\section{Neck and belly lifetimes from an initial slope}

\subsection*{Problem}
A model of copper at 50 K has constant Fermi speed $v$ and a relaxation time $\tau(\mathbf k)$ with cubic symmetry. Necks, an assumed fraction $f=$ 0.3 of the Fermi-surface area, have lifetime $\tau_n$; the remaining bellies have $\tau_b>\tau_n$. The Drude weight is $n/m_{\rm eff}=N/m_e$, with assumed $N=$ 6 × 10²⁸ m$^{-3}$.

Trace impurities scatter elastically and isotropically at a rate $g$ that is uniform over the surface and independent of temperature. As $T\to0$ they are the sole scatterers, which gives the residual resistivity $\rho_{\rm res}$. The following data, made for this exercise and rounded, are extrapolated to zero impurity content and have independent standard errors:
\begin{itemize}
\item resistivity at 50 K: $\rho_0=$ 0.50 $\pm$ 0.01 n$\Omega\,$m;
\item initial slope at 50 K: $S=d\rho/d\rho_{\rm res}=$ 1.23 $\pm$ 0.02.
\end{itemize}
Find $\tau_b$, $\tau_n$ and $r=\tau_n/\tau_b$, with their errors.

\subsection*{The initial slope}
Let $\langle\cdots\rangle$ denote the average over the Fermi-surface area $A$. In the relaxation-time approximation, cubic symmetry replaces $v_x^2$ by $v^2/3$, so that
\begin{equation}
\sigma=\frac{e^2}{12\pi^3\hbar}\int v\,\tau\,dA=D\langle\tau\rangle,\qquad
D=\frac{e^2vA}{12\pi^3\hbar}\equiv\frac{ne^2}{m_{\rm eff}} .
\end{equation}
The field-induced change of the distribution is odd in $\mathbf k$, so isotropic scattering into a state sums to zero. The impurities therefore add $g$ to $1/\tau$:
\begin{equation}
\sigma(g)=D\left\langle\frac{\tau}{1+g\tau}\right\rangle
=D\left[\langle\tau\rangle-g\langle\tau^2\rangle+O(g^2)\right].
\end{equation}
Inversion gives
\begin{equation}
\rho(g)=\frac{1}{D\langle\tau\rangle}+\frac{g}{D}\,\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}+O(g^2).
\end{equation}
With impurities alone, $\tau=1/g$ everywhere and $\rho_{\rm res}=g/D$. Hence
\begin{equation}
S=\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2}
=1+\frac{\langle(\tau-\langle\tau\rangle)^2\rangle}{\langle\tau\rangle^2}\ge1 ,
\end{equation}
where $S=1$ is the Matthiessen value.

\subsection*{Inversion}
The mean lifetime is $\langle\tau\rangle=1/(D\rho_0)$. Define $q=(\tau_b-\tau_n)/\langle\tau\rangle>0$. Since $\langle\tau\rangle=(1-f)\tau_b+f\tau_n$,
\begin{equation}
\tau_b=\frac{1+fq}{D\rho_0},\qquad
\tau_n=\frac{1-(1-f)q}{D\rho_0}.
\end{equation}
The variance of this two-valued lifetime gives $S-1=f(1-f)q^2$, and thus
\begin{equation}
q=\sqrt{\frac{S-1}{f(1-f)}},\qquad
r=\frac{1-(1-f)q}{1+fq}.
\end{equation}
The data yield $\langle\tau\rangle=$ 1.18 ps and $q=$ 1.05. This $q$ lies below $1/(1-f)$, so $\tau_n$ is positive.

The inversion of $S$ for $r$ amounts to finding where the curve $S=\langle\tau^2\rangle/\langle\tau\rangle^2$, plotted against $\tau_n/\tau_b$ at fixed $f$, crosses the measured slope. For the assumed $f=$ 0.3 the crossing lies at $r=$ 0.204. The curves for a smaller and a larger neck fraction cross the same slope at a smaller and a larger ratio, so the inferred $r$ depends on the assumed $f$.

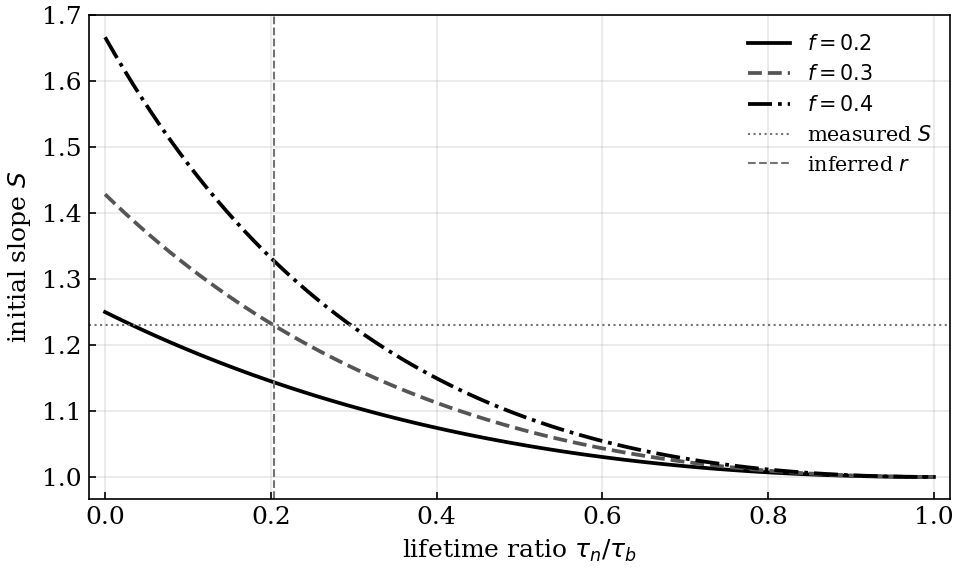

\subsection*{Errors}
With $f$ and $D$ held fixed, linearisation for $\delta S\ll S-1$ gives
\begin{equation}
\delta q=\frac{\delta S}{2f(1-f)q},\qquad
\delta r=\frac{\delta q}{(1+fq)^2}.
\end{equation}
The resistivity cancels from $r$, but it enters both lifetimes:
\begin{align}
\left(\frac{\delta\tau_b}{\tau_b}\right)^2&=
\left(\frac{\delta\rho_0}{\rho_0}\right)^2+\left(\frac{f\,\delta q}{1+fq}\right)^2,\\
\left(\frac{\delta\tau_n}{\tau_n}\right)^2&=
\left(\frac{\delta\rho_0}{\rho_0}\right)^2+\left(\frac{(1-f)\,\delta q}{1-(1-f)q}\right)^2 .
\end{align}
The inferred model parameters are
\begin{itemize}
\item $\tau_b=$ 1.55 $\pm$ 0.035 ps;
\item $\tau_n=$ 0.316 $\pm$ 0.038 ps;
\item $r=$ 0.204 $\pm$ 0.026.
\end{itemize}
Evaluating $r$ without linearisation at $S+\delta S$ and $S-\delta S$ gives 0.178 and 0.231. The neck lifetime has the larger relative error, because the same $\delta q$ acts with the larger weight $1-f$ on a smaller lifetime.